# What sets the size and spacing of the voids left when a long pore breaks up?

## Question

I am trying to understand how mesoporous silicon can turn into a separation layer for layer transfer. Take long cylindrical pores of radius 5 nm, annealed in hydrogen at 1100 °C, and suppose that atoms move along the pore walls by isotropic surface diffusion.

A straight cylinder has the same curvature everywhere, so I see no reason for the atoms to move at all. Why should the pore break into a row of voids? How do I get their spacing and radius from the pore radius, and does the answer depend on the diffusion coefficient? And since no material is removed, in what sense can the voids make a weak plane?

## Answer

The straight cylinder is a stationary state, but an unstable one. A ripple whose wavelength exceeds the pore circumference lowers the wall area at fixed volume, and surface diffusion amplifies it. The fastest ripple has a wavelength of 8.89 pore radii. If each wavelength closes into one void, that void has a radius of 1.88 pore radii. The diffusion coefficient sets the time scale and cancels from both lengths. The derivation follows.

### 1. Premises and conventions

1. **Energy.** The solid is an unstressed, incompressible continuum with volume $\Omega$ per atom. Its surface free energy $\gamma$ per unit area is constant and independent of orientation. The gas in the pore enters through the values of $\gamma$ and of the diffusion coefficient, and adds no other term.
2. **Transport.** Atoms move along the wall with an isotropic, constant diffusion coefficient $D_s$ and a constant number $\nu$ of mobile atoms per unit area. The wall is in local equilibrium at a uniform temperature $T$. There is no bulk diffusion, evaporation, deposition or etching.
3. **Geometry.** The pore is infinitely long and touches no other pore. It starts as a circular cylinder with a perturbation whose amplitude is small compared with the radius and whose slopes are small compared with 1. The radius $r$ is that of the straight cylinder of equal volume.
4. **Breakup.** The fastest-growing small perturbation sets the period of the final pattern. The pore closes once per period, at the troughs of that perturbation, and each piece relaxes to a stationary shape.

Premises 1 to 3 give the instability and its growth rate. Premise 4 is the additional assumption that connects the small-amplitude result to the final voids.

The pore axis is $z$, the distance from it is $\varrho$, and the azimuth is $\theta$. The unit normal $\mathbf n$ points out of the pore into the solid. The curvature $K=\nabla\cdot\mathbf n$ is the **sum** of the two principal curvatures, so $K=1/r$ for a cylindrical pore and $K=2/R$ for a spherical void of radius $R$. The subscripts $z$, $\theta$ and $t$ denote partial derivatives.

### 2. Chemical potential of the wall

Describe an axisymmetric wall by $\varrho=\rho(z,t)$ and write $w=\sqrt{1+\rho_z^2}$. The wall area and pore volume in one period are

$$A=2\pi\int\rho\,w\,dz,\qquad V=\pi\int\rho^2\,dz .$$

Change the profile by a periodic $\delta\rho(z)$. Then $\delta V=2\pi\int\rho\,\delta\rho\,dz$, and

$$\delta A=2\pi\int\left(w\,\delta\rho+\frac{\rho\rho_z}{w}\,\delta\rho_z\right)dz=2\pi\int\left[w-\partial_z\!\left(\frac{\rho\rho_z}{w}\right)\right]\delta\rho\,dz .$$

The second form follows by integration by parts, the boundary terms cancelling by periodicity. The derivative in the bracket is $\rho_z^2/w+\rho\rho_{zz}/w^3$, and $w-\rho_z^2/w=1/w$. Therefore

$$\delta A=2\pi\int K\rho\,\delta\rho\,dz,\qquad K=\frac{1}{\rho w}-\frac{\rho_{zz}}{w^3}. \tag{1}$$

The first term of $K$ is the curvature around the axis and the second is the curvature along it. Equation (1) is the axisymmetric case of the first-variation formula for area: a normal displacement $\delta n$ of a smooth surface gives $\delta A=\int K\,\delta n\,dA$ and $\delta V=\int\delta n\,dA$. A localized displacement thus changes the area by $K\,\delta V$.

Adding $\delta N$ atoms at one place on the wall shrinks the pore by $\delta V=-\Omega\,\delta N$. The surface free energy changes by $\gamma\,\delta A=-\gamma\Omega K\,\delta N$, so the chemical potential is

$$\mu=\mu_0-\gamma\Omega K, \tag{2}$$

where $\mu_0$ belongs to a flat surface. Atoms have their lowest chemical potential where the pore has its largest $K$.

### 3. Equation of motion

By the Nernst–Einstein relation the mobility of an atom is $D_s/k_BT$. The number of atoms crossing a unit length of the wall per unit time is then

$$\mathbf J=-\frac{D_s\nu}{k_BT}\,\nabla_s\mu=\frac{D_s\nu\gamma\Omega}{k_BT}\,\nabla_sK ,$$

with $\nabla_s$ the gradient along the surface. A patch with $\nabla_s\cdot\mathbf J>0$ loses atoms, and the wall there recedes into the solid. Conservation of atoms gives the velocity along $\mathbf n$ as $v=\Omega\,\nabla_s\cdot\mathbf J$, that is,

$$v=B\,\nabla_s^2K,\qquad B=\frac{D_s\nu\gamma\Omega^2}{k_BT}. \tag{3}$$

This is Mullins' equation, and $B$ has the dimension of length to the fourth power per time. For an axisymmetric wall, $v=\rho_t/w$, the arc length element is $w\,dz$, and $\nabla_s^2K=(\rho w)^{-1}\partial_z(\rho K_z/w)$. Equation (3) becomes

$$\rho\,\rho_t=B\,\partial_z\!\left(\frac{\rho}{w}\,K_z\right). \tag{4}$$

The divergence theorem, applied to a closed wall or to one period of a periodic wall, gives two consequences of (3):

$$\frac{dV}{dt}=B\int\nabla_s^2K\,dA=0,\qquad \frac{dA}{dt}=B\int K\,\nabla_s^2K\,dA=-B\int|\nabla_sK|^2\,dA . \tag{5}$$

The pore volume is conserved, and the area decreases until $K$ is uniform. The straight cylinder has uniform $K$ and is stationary, as you say. Its stability depends on whether a neighbouring shape of the same volume has less area.

### 4. Which ripples lower the area

Take

$$\rho=\rho_0+\varepsilon\cos kz,\qquad \lambda=\frac{2\pi}{k},\qquad q=kr .$$

The mean of $\rho^2$ over a period is $\rho_0^2+\varepsilon^2/2$. Conservation of volume requires this to equal $r^2$, so to second order in $\varepsilon$

$$\rho_0=r-\frac{\varepsilon^2}{4r}.$$

To the same order $w=1+\tfrac12\varepsilon^2k^2\sin^2kz$, and the mean of $\rho w$ is $\rho_0+r\varepsilon^2k^2/4$. Dividing the area of one period by that of the straight cylinder gives

$$\frac{A}{2\pi r\lambda}=1+\frac{\varepsilon^2}{4r^2}\,(q^2-1). \tag{6}$$

The term $q^2$ is the area added by tilting the wall. The term $-1$ is the area saved because the mean radius must shrink to keep the volume fixed. The saving wins for $q<1$, that is, for wavelengths above

$$\lambda_c=2\pi r. \tag{7}$$

### 5. Growth rate and fastest mode

To include perturbations that are not axisymmetric, write the wall as $\varrho=r+u(\theta,z,t)$. The normal is the normalized gradient of $\varrho-r-u$. To first order in $u$,

$$\mathbf n=\mathbf e_\varrho-\frac{u_\theta}{\varrho}\,\mathbf e_\theta-u_z\,\mathbf e_z,\qquad \nabla\cdot\mathbf n=\frac1\varrho-\frac{u_{\theta\theta}}{\varrho^2}-u_{zz}.$$

Evaluating the divergence on the wall and expanding $1/(r+u)$ gives

$$K=\frac1r-\frac{u}{r^2}-\frac{u_{\theta\theta}}{r^2}-u_{zz}.$$

The linearized problem has constant coefficients, so its Fourier modes evolve independently. For $u=\varepsilon(t)\cos m\theta\,\cos kz$, with $m=0,1,2,\dots$,

$$K=\frac1r+\frac{m^2+q^2-1}{r^2}\,u. \tag{8}$$

The varying part of $K$ is already of first order. In (3) we may therefore use the Laplacian of the unperturbed cylinder, $r^{-2}\partial_\theta^2+\partial_z^2$, which multiplies the mode by $-(m^2+q^2)/r^2$. With $v=u_t$ at this order, the amplitude obeys $d\varepsilon/dt=\sigma\varepsilon$, where

$$\sigma=-\frac{B}{r^4}\,(m^2+q^2)(m^2+q^2-1). \tag{9}$$

For $m\ge1$ neither bracket is negative, so modes that bend the pore or distort its cross-section do not grow. The axisymmetric modes have

$$\sigma(q)=\frac{B}{r^4}\,q^2(1-q^2), \tag{10}$$

which is positive for $0<q<1$, in agreement with (7).

Equation (8) also shows the mechanism. At a neck $u<0$, and for $m=0$ and $q<1$ the curvature there is larger than at a bulge. By (2) the neck has the lower chemical potential. Atoms leave the bulges, which widens them, and settle in the necks, which narrows them further. For $q>1$ the curvature along the axis dominates, the flow reverses, and the ripple decays.

The area balance gives a second route to (10). Differentiating (6) in time gives $\sigma\varepsilon^2(q^2-1)/2r^2$ for the rate of change of the relative area. Inserting (8) into the second equation of (5) gives $-Bk^2\varepsilon^2(q^2-1)^2/2r^4$ for the same quantity. Equating the two returns (10).

The growth rate vanishes at both ends of the unstable band. At $q=1$ the difference in chemical potential between neck and bulge disappears, and as $q\to0$ the distance the atoms must travel diverges. The maximum between them follows from

$$\frac{d\sigma}{dq}=\frac{2B}{r^4}\,q\,(1-2q^2)=0,$$

so $q=1/\sqrt2$. The fastest wavelength and its e-folding time are

$$\boxed{\lambda_*=2\sqrt2\,\pi r},\qquad \tau=\frac{1}{\sigma_{\max}}=\frac{4r^4}{B}. \tag{11}$$

Numerically $\lambda_*/r$ = 8.89. The coefficient $B$ multiplies every growth rate by the same factor, so it has no influence on which mode is fastest.

The growth rate changes sign at $\lambda_c/r$ = 6.28, rises steeply to its maximum at $\lambda_*/r$ = 8.89, and falls slowly toward zero for longer ripples. The curve is (10) in units of $1/\tau$, plotted against the wavelength in pore radii, and in these units it is the same for every $r$ and $B$.

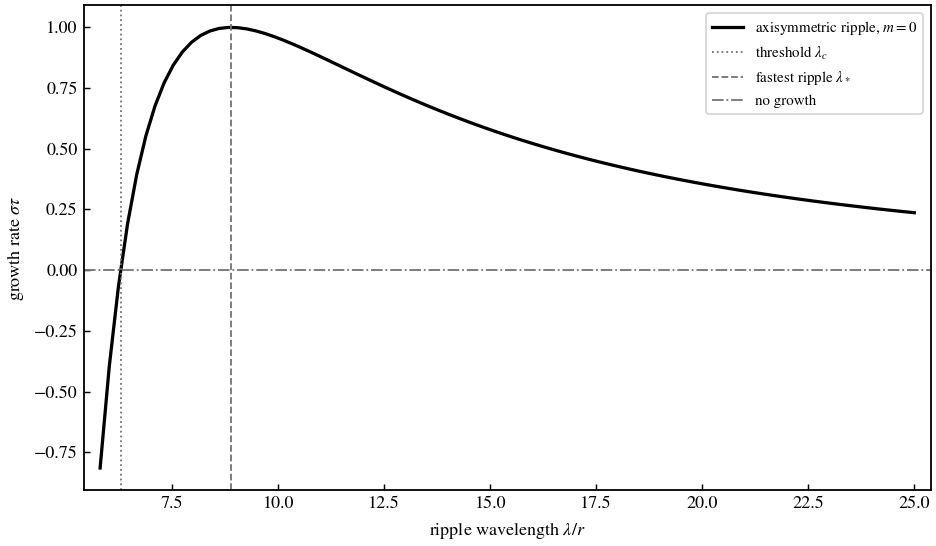

### 6. Size and spacing of the voids

A cosine ripple is mirror-symmetric about each crest and each trough. The full nonlinear equation (4) is unchanged by these reflections, so the symmetry persists as the ripple grows. On the mirror planes $K_z=0$, and no atoms cross them. The pore volume between two neighbouring troughs therefore stays at $\pi r^2\lambda$.

By premise 4 this volume becomes one closed void, which relaxes to a stationary shape. By (5) a stationary shape has uniform $K$. Alexandrov's theorem states that a closed, connected surface of constant mean curvature without self-intersections is a sphere. Each void is thus a sphere, centred by symmetry on a former crest, and the centres are a distance $\lambda$ apart.

Conservation of volume fixes the radius:

$$\frac{4\pi}{3}R^3=\pi r^2\lambda\quad\Longrightarrow\quad R=\left(\frac34\,r^2\lambda\right)^{1/3}. \tag{12}$$

With $\lambda=\lambda_*$,

$$\boxed{R_*=\left(\frac{3\pi}{\sqrt2}\right)^{1/3}r}. \tag{13}$$

This gives $R_*/r$ = 1.88. The solid bridge between neighbouring voids has a length $\lambda_*-2R_*$ along the axis, or 5.12 pore radii, so the spheres do not overlap.

The end state must also have less area than the cylinder, as (5) demands. Using $\lambda=4R^3/3r^2$ from (12),

$$\frac{A_{\rm sphere}}{A_{\rm cylinder}}=\frac{4\pi R^2}{2\pi r\lambda}=\frac{3r}{2R}. \tag{14}$$

The ratio is below 1 for $R>3r/2$, which means $\lambda>9r/2$. Since $2\pi>9/2$, every unstable wavelength meets this condition, and at $\lambda_*$ the ratio is 0.797. For periods between $9r/2$ and $2\pi r$ the row of spheres has less area than the cylinder, yet a small ripple raises the area by (6). The threshold of the instability is therefore set by (7), and cannot be found by comparing the initial and final areas.

### 7. The voids are stable

Perturb a spherical void to the radius $R+u$, with $u$ proportional to a spherical harmonic of degree $l$. The steps that led to (8) now give $K=2/R-2u/R^2-\nabla_s^2u$. Since $\nabla_s^2u=-l(l+1)u/R^2$,

$$K=\frac2R+\frac{(l-1)(l+2)}{R^2}\,u,\qquad \sigma_l=-\frac{B}{R^4}\,l(l+1)(l-1)(l+2). \tag{15}$$

The mode $l=0$ would change the volume and is excluded by (5). The mode $l=1$ is a translation. All modes with $l\ge2$ decay, the slowest with the time constant

$$\tau_2=\frac{R^4}{24B}. \tag{16}$$

Separate voids share no surface along which atoms could pass. Under premise 2 each keeps its volume, so the row does not coarsen on further annealing.

### 8. How sharply the wavelength is selected

Completing the square in (10) gives

$$\sigma=\frac1\tau\left[1-(2q^2-1)^2\right].$$

Suppose all axisymmetric modes start with the same amplitude $\varepsilon_0$. In the linearized equation the fastest one reaches the amplitude $\varepsilon_1$ at the time

$$t_1=G\tau,\qquad G=\ln\frac{\varepsilon_1}{\varepsilon_0}. \tag{17}$$

At that moment the amplitude of any other mode, relative to the fastest, is $\exp[-G(2q^2-1)^2]$. For $G>1$ this ratio falls to $1/e$ at the two points $2q^2=1\pm G^{-1/2}$. The corresponding wavelengths, and the radii that (12) gives if one of them sets the period in place of $\lambda_*$, are

$$\lambda=\lambda_*\left(1\pm G^{-1/2}\right)^{-1/2},\qquad R=R_*\left(1\pm G^{-1/2}\right)^{-1/6}. \tag{18}$$

The band narrows as the amplification grows. Because of the cube root in (12), its logarithmic width in void radius is one third of that in spacing.

### 9. When the voids make a weak plane

Let parallel pores stand on a square lattice of pitch $a$, so that the porosity is $P=\pi r^2/a^2$. Let $f$ be the void fraction of a plane perpendicular to the pores. If a tensile force $p$ per unit total area is applied along the pores after the anneal, force balance gives the mean normal stress in the solid part of that plane as

$$\bar p=\frac{p}{1-f}. \tag{19}$$

By a weak plane I mean one on which $f$, and hence $\bar p$, is largest. Before breakup every such plane has $f=P$.

After breakup, a plane at a distance $|z|<R$ from the centre of a void cuts it in a disc of area $\pi(R^2-z^2)$. Averaged over one period, the cut area is

$$\frac1\lambda\int_{-R}^{R}\pi(R^2-z^2)\,dz=\frac{4\pi R^3}{3\lambda}=\pi r^2 .$$

The mean of $f$ over all planes is thus still $P$. How $f$ varies from plane to plane depends on the relative positions of the rows.

- If the axial offsets of the rows are uniformly distributed over a period, each plane samples the average above. Then $f=P$ on every plane, and none is singled out.
- If the rows are in register, the planes through the void centres cut every void at its equator, while the planes midway between them are entirely solid.

In the second case the equatorial planes are the weak planes, with

$$f_{\rm eq}=\frac{\pi R_*^2}{a^2}=\left(\frac{3\pi}{\sqrt2}\right)^{2/3}P. \tag{20}$$

The factor multiplying $P$ is 3.54. Equation (20) requires the spheres of neighbouring rows to be separate, $2R_*<a$, which means $P<\pi r^2/4R_*^2$ = 0.222.

Equation (4) neither couples different pores nor prefers a position along $z$. Within these premises the register must therefore come from the initial shape, such as a ripple of wavelength $\lambda_*$ shared by all the pores. Breakup then concentrates the existing void volume on particular planes without removing any material.

### 10. Numbers for your pores

Take $r$ = 5 nm and 1100 °C, so that $T$ = 1373 K. Treating the porous silicon as the isotropic solid of premises 1 to 4, the lengths follow from $r$ with no material constant:

| Quantity | Formula | Value |
|---|---|---|
| Threshold wavelength | $2\pi r$ | 31.4 nm |
| Void spacing | $\lambda_*$ | 44.4 nm |
| Void radius | $R_*$ | 9.41 nm |
| Solid bridge along the axis | $\lambda_*-2R_*$ | 25.6 nm |

The time scale needs $B$. As assumed parameters of a model wall in hydrogen, take $\gamma$ = 1 J/m², $\Omega$ = 0.02 nm³, $\nu$ = 10 nm⁻² and $D_s$ = 10⁻¹¹ m²/s. The times that follow belong to this model and are not properties of silicon.

Equation (3) gives $B$ = 2.11 × 10⁶ nm⁴/s. The fastest ripple then grows with $\tau$ = 1.18 ms, and a slightly deformed void relaxes with $\tau_2$ = 0.155 ms. For an assumed growth from $\varepsilon_0/r$ = 0.01 to $\varepsilon_1/r$ = 0.1, equation (17) gives $G$ = 2.30 and $t_1$ = 2.73 ms. The band (18) then spans spacings from 34.5 to 76.1 nm and radii from 8.65 to 11.3 nm.

For an assumed porosity $P$ = 0.15, the pitch is $a$ = 22.9 nm, which exceeds the void diameter of 18.8 nm. With the rows in register, the void fraction on the equatorial planes rises to 0.531, and the stress ratio $\bar p/p$ there rises from 1.18 to 2.13. The model layer ends with 20.3 % less wall area, and each pore has become a row of **spherical voids of radius 9.41 nm, spaced 44.4 nm apart**.